# Hückel levels of the linear polyacenes: two derivations of Coulson's solution?

**Question.** Take $n\ge 1$ benzene rings fused in a straight row, so that $n=1$ is benzene and $n=2$ is naphthalene. With Hückel energies written as $E=\alpha+x\beta$, the $4n+2$ levels are stated to be

$$x=\pm1,\qquad x=\pm\tfrac12\left[1\pm\sqrt{9+8\cos\frac{k\pi}{n+1}}\,\right],\quad k=1,\dots,n,$$

with the two signs chosen independently. How does this follow, by two methods that do not lean on each other? Why do the levels $x=\pm1$ stand apart from the rest? And how does the gap between the highest filled and the lowest empty level close as $n$ grows?

---

# Answer

## The model and its labels

Each carbon carries one $\pi$ orbital, and these orbitals are taken as orthonormal. Every orbital has the same energy $\alpha$, every bonded pair has the same coupling $\beta<0$, and all other couplings are zero. There is one $\pi$ electron per carbon.

Draw the row of rings horizontally. Its carbons form an upper and a lower zigzag chain, each with $2n+1$ atoms. Along the upper chain, name the atoms

$$a_0,\;b_1,\;a_1,\;b_2,\;\dots,\;b_n,\;a_n,$$

and give the lower chain the same names with primes. The bonds between the chains are the $n+1$ rungs $a_j$–$a'_j$. The $b$ atoms have no bond to the other chain.

Let the same letters denote the orbital coefficients. Dividing the Hückel equations by $\beta$ gives

$$x\,a_j=b_j+b_{j+1}+a'_j,\qquad j=0,\dots,n, \tag{1}$$

$$x\,b_j=a_{j-1}+a_j,\qquad j=1,\dots,n, \tag{2}$$

and the same two equations with primed and unprimed letters exchanged. The chain ends are included by the convention $b_0=b_{n+1}=b'_0=b'_{n+1}=0$, since no atoms exist at those places.

## Route 1: separate the chains, then eliminate atoms

**Step 1: use the mirror between the chains.** Exchanging the upper and lower chains leaves all equations unchanged. The orbitals can therefore be chosen with

$$a'_j=s\,a_j,\qquad b'_j=s\,b_j,\qquad s=+1\text{ or }-1.$$

Equation (1) becomes

$$(x-s)\,a_j=b_j+b_{j+1}. \tag{3}$$

For each $s$ this leaves a single chain of $2n+1$ atoms, in which the rungs act as an energy shift $s\beta$ on the $a$ atoms.

**Step 2: eliminate the $a$ atoms.** Multiply (2) by $x-s$ and insert (3) for both terms on the right:

$$x(x-s)\,b_j=(b_{j-1}+b_j)+(b_j+b_{j+1})=b_{j-1}+2b_j+b_{j+1}. \tag{4}$$

This is a difference equation with constant coefficients and with $b_0=b_{n+1}=0$.

**Step 3: solve it.** The trial solution $b_j=\sin j\theta$ vanishes at $j=0$. It also vanishes at $j=n+1$ if

$$\theta_k=\frac{k\pi}{n+1},\qquad k=1,\dots,n.$$

Since $\sin(j-1)\theta+\sin(j+1)\theta=2\cos\theta\,\sin j\theta$, equation (4) requires

$$x(x-s)=2+2\cos\theta_k. \tag{5}$$

The right side is positive for each of these $k$, so $x\ne s$, and (3) gives the remaining coefficients:

$$a_j=\frac{\sin j\theta_k+\sin (j+1)\theta_k}{x-s}.$$

The quadratic equation (5) has the roots

$$x=\tfrac12\left[s\pm\sqrt{9+8\cos\theta_k}\,\right]. \tag{6}$$

Taking both values of $s$ gives all four sign combinations in the question.

**Step 4: find the solutions with no weight on $b$.** If all $b_j=0$, equation (3) requires $x=s$ for a nonzero orbital, and (2) requires $a_j=-a_{j-1}$. Hence

$$x=s,\qquad a_j=(-1)^j,\qquad b_j=0.$$

These are the separate levels $x=\pm1$. At each $b$ atom the contributions of its two neighbours cancel, so the orbital feels the rungs alone.

**Step 5: count.** Fix $s$. Different $k$ give different values of $x(x-s)$ in (5), and each $k$ gives two different roots. The solution $x=s$ has $x(x-s)=0$, which differs from all of them. This makes $2n+1$ different eigenvalues for a chain of $2n+1$ atoms, so none is missing. The two values of $s$ together give $4n+2$ levels. $\blacksquare$

## Route 2: cut the molecule out of a closed belt

This route uses translation along the row. It neither separates the two chains by symmetry nor solves a difference equation with ends.

**Step 1: build the belt.** Take $N=2(n+1)$ rings and close the row into a belt. The atoms are now $a_j,b_j,a'_j,b'_j$ with $j$ counted modulo $N$, and (1) and (2) hold for every $j$. The belt is a mathematical aid with the same $\alpha$ and $\beta$ as the molecule.

**Step 2: reflect the belt along its length.** Define the operation $R$ by

$$b_j\to b_{-j},\qquad a_j\to a_{-j-1},$$

and likewise for primed letters. It maps bonds onto bonds, so it commutes with the Hückel matrix. An orbital that changes sign under $R$ is called odd here. It obeys $b_0=-b_0$, hence $b_0=0$. Because $-(n+1)$ and $n+1$ are the same index modulo $N$, it also obeys $b_{n+1}=0$. The same holds on the primed chain.

**Step 3: match odd belt orbitals to molecular orbitals.** Restrict an odd belt orbital to $a_0,b_1,\dots,b_n,a_n$ and their primed partners. The neighbours that were cut off are $b_0$, $b_{n+1}$ and their partners, whose coefficients are zero. The restriction therefore solves the equations of the $n$-ring molecule with the same $x$. It is not identically zero, because the other half of the belt repeats it with the opposite sign.

Conversely, extend any molecular orbital to the belt by oddness, with zeros at the four cut sites. At $b_0$ the sum over neighbours is $a_{-1}+a_0=-a_0+a_0=0$, as (2) demands. At $b_{n+1}$ it is $a_n+a_{n+1}=a_n-a_n=0$. The primed sites work in the same way.

So the levels of the molecule are the levels of the odd belt orbitals, with the same multiplicities.

**Step 4: find the belt levels.** Translation symmetry allows orbitals of the form

$$(a_j,a'_j,b_j,b'_j)=e^{ij\theta}(A,A',B,B'),\qquad \theta=\frac{2\pi k}{N}=\frac{k\pi}{n+1}.$$

With $f=1+e^{i\theta}$, the equations become

$$xA=A'+fB,\quad xA'=A+fB',\quad xB=f^*A,\quad xB'=f^*A'.$$

Write $w=|f|^2=2+2\cos\theta$. The secular determinant consists of four commuting $2\times2$ blocks, so it reduces to

$$\det\begin{pmatrix}x^2-w&-x\\-x&x^2-w\end{pmatrix}=(x^2-w)^2-x^2. \tag{7}$$

Its zeros satisfy $x^2-w=x$ or $x^2-w=-x$. These are the four roots

$$x=\pm\tfrac12\left[1\pm\sqrt{9+8\cos\theta}\,\right].$$

**Step 5: select the odd orbitals.** There are three cases.

* **$0<\theta<\pi$, that is $k=1,\dots,n$.** The reflection turns an orbital $v$ with wave number $\theta$ into an orbital $Rv$ with wave number $-\theta$ and the same $x$. The combination $v-Rv$ is odd, and it is nonzero because the two wave numbers differ. Each of the four roots thus appears once among the odd orbitals for each pair $\pm\theta$. This gives $4n$ levels.
* **$\theta=0$.** All cells have equal coefficients, so $R$ leaves the orbital unchanged. There is no odd orbital.
* **$\theta=\pi$.** Here $f=0$, so the $a$ and $b$ atoms decouple. For $b_j=(-1)^jB$ the reflection changes nothing, and these orbitals with $x=0$ are excluded. For $a_j=(-1)^jA$ the index $-j-1$ has the opposite parity to $j$, so the orbitals are odd. They obey $xA=A'$ and $xA'=A$, which gives $x=\pm1$.

The total is $4n+2$. The separate levels $x=\pm1$ are the two odd orbitals at $\theta=\pi$. $\blacksquare$

## Checks: benzene and naphthalene

**Benzene, $n=1$.** The one value $k=1$ has $\cos(\pi/2)=0$, and the square root is 3. The four roots are $2,-1,1,-2$. Adding $x=\pm1$ gives

$$x=2,\;1,\;1,\;-1,\;-1,\;-2.$$

A six-membered ring treated by itself has $x=2\cos(2\pi m/6)$ with $m=0,\dots,5$, which is the same set. The degenerate pair at $x=1$ consists of one separate level and one level from $k=1$.

**Naphthalene, $n=2$.** The cosines are $\frac12$ and $-\frac12$, so the square roots are $\sqrt{13}$ and $\sqrt5$.

| Origin | Levels $x$ |
|---|---|
| $k=1$ | ±2.30, ±1.30 |
| separate | ±1 |
| $k=2$ | ±1.62, ±0.618 |

The ten electrons fill the five positive levels. Their energies add up to $10\alpha+2(1+\sqrt5+\sqrt{13})\beta$, in which the factor of $\beta$ is 13.68.

The highest filled orbital has $x=\frac12(\sqrt5-1)$, which is (6) with $s=-1$ and $k=2$. Route 1 gives $b_2=-b_1$, $a_1=0$ and $a_0=-a_2=b_1/(x+1)$. After normalisation over both chains, the four $b$ atoms have coefficients of magnitude 0.425, the four outer $a$ atoms have 0.263, and the two atoms shared by the rings have zero.

## The gap

For $k=1,\dots,n$ the root $\sqrt{9+8\cos\theta_k}$ exceeds 1. The positive levels are therefore

$$1,\qquad \tfrac12\left(\sqrt{9+8\cos\theta_k}+1\right),\qquad \tfrac12\left(\sqrt{9+8\cos\theta_k}-1\right),$$

which are $2n+1$ in number. Since $\beta<0$, they lie below $\alpha$, and the $4n+2$ electrons fill exactly these.

The smallest member of the third family belongs to $k=n$. Put $\varphi=\pi/(n+1)$, so that $\cos\theta_n=-\cos\varphi$. This smallest member does not exceed the separate level 1, because $\cos\varphi\ge0$ for $n\ge1$. The lowest empty level is its mirror image at $-x$. The gap is thus

$$\Delta=|\beta|\left[\sqrt{9-8\cos\frac{\pi}{n+1}}-1\right]. \tag{8}$$

To see how it closes, use $1-\cos\varphi=2\sin^2(\varphi/2)$ and multiply numerator and denominator by the conjugate root:

$$\frac{\Delta}{|\beta|}=\frac{16\sin^2(\varphi/2)}{1+\sqrt{1+16\sin^2(\varphi/2)}}. \tag{9}$$

The denominator is greater than 2 and $\sin(\varphi/2)<\varphi/2$, so $\Delta<2\varphi^2|\beta|$ for every $n$. As $\varphi\to0$ the denominator tends to 2, and the bound becomes the leading term:

$$\Delta\simeq\frac{2\pi^2|\beta|}{(n+1)^2}\qquad(n\to\infty).$$

Expanding (8) one order further gives $\Delta/|\beta|=2\varphi^2-\frac{13}{6}\varphi^4+\dots$, so the ratio of the gap to its leading term approaches 1 as $1-\frac{13}{12}\varphi^2$.

| $n$ | $\Delta/\lvert\beta\rvert$ from (8) | $2\pi^2/(n+1)^2$ | Ratio |
|---|---|---|---|
| 1 | 2.00 | 4.93 | 0.405 |
| 2 | 1.24 | 2.19 | 0.564 |
| 3 | 0.828 | 1.23 | 0.671 |
| 5 | 0.439 | 0.548 | 0.801 |
| 10 | 0.151 | 0.163 | 0.924 |

Route 2 explains the power of $n$. The inner belt levels $\pm\frac12(\sqrt{9+8\cos\theta}-1)$ meet at $x=0$ when $\theta=\pi$, and they leave zero quadratically in $\pi-\theta$. The ends exclude the $x=0$ orbitals themselves, and the nearest allowed wave number lies at a distance $\pi/(n+1)$.

The wave number $\theta$ runs from 0 to $\pi$ in the plot of the four belt levels, on which points mark the levels of naphthalene, $n=2$. The inner curves meet at $x=0$ when $\theta=\pi$, but the molecule has no level there, and its frontier levels lie on these curves at $\theta=2\pi/3$. The separate levels $x=\pm1$ are the end points of the outer curves at $\theta=\pi$.

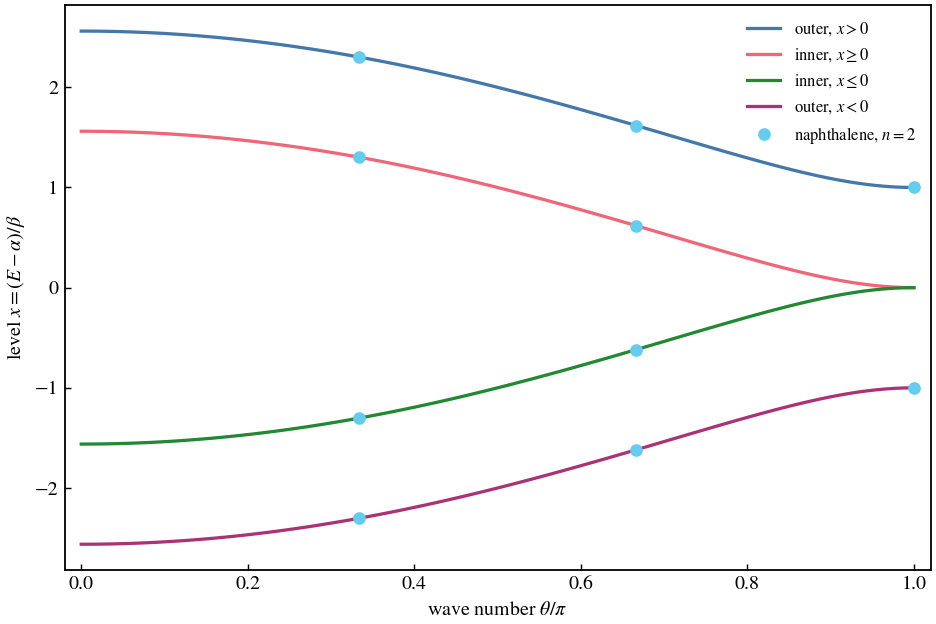

Route 1 shows where the frontier orbital sits. Let $P_a$ and $P_b$ be the sums of squared coefficients on the $a$ and $b$ atoms. Multiply (2) by $b_j$ and sum over $j$, and multiply (3) by $a_j$ and sum over $j$. Both right sides are the same sum over bonded $a$–$b$ pairs, hence

$$xP_b=(x-s)P_a,\qquad \frac{P_b}{P_a+P_b}=\frac{x-s}{2x-s}.$$

For $s=-1$ and $x=\frac12(\sqrt{9-8\cos\varphi}-1)$, the share on the $b$ atoms is

$$\frac12\left(1+\frac{1}{\sqrt{9-8\cos\varphi}}\right).$$

It is 0.724 for $n=2$ and 0.935 for $n=10$, and it tends to 1 as $n\to\infty$.

## What each route assumes

**Both routes** assume the model stated at the start: orthonormal orbitals, one $\alpha$, one $\beta$ for all bonds, and coupling between bonded atoms alone. The gap formula also assumes one electron per carbon.

**Route 1** assumes that the two chains are equivalent, since its first step uses their exchange. It does not need the rungs to equal the other bonds. If every rung has coupling $r\beta$ with $r>0$, then $s$ is replaced by $sr$ in (3), and the same steps give

$$x=sr,\qquad x=\tfrac12\left[sr\pm\sqrt{r^2+8+8\cos\theta_k}\,\right].$$

If just an end rung is changed, (3) still holds for the other $a$ atoms and (4) still holds for the $b$ atoms not next to that rung. The condition at that end is then different, and $\theta$ is no longer fixed by $\sin(n+1)\theta=0$ in general.

**Route 2** assumes that every repeat unit is the same up to the ends, and that the belt has the reflection $R$. It does not need equivalent chains. Suppose, for example, that each unprimed $b$ atom has energy $\alpha+d\beta$ in place of $\alpha$. The exchange of chains is then no symmetry, but Steps 1 to 3 and the selection in Step 5 remain valid. The belt determinant (7) is replaced by

$$\left[x(x-d)-w\right](x^2-w)-x(x-d),$$

whose four zeros for each $\theta_k$, together with $x=\pm1$, are the levels of the altered molecule. Setting $d=0$ returns (7). A changed end rung, by contrast, breaks the translation symmetry on which Step 4 rests.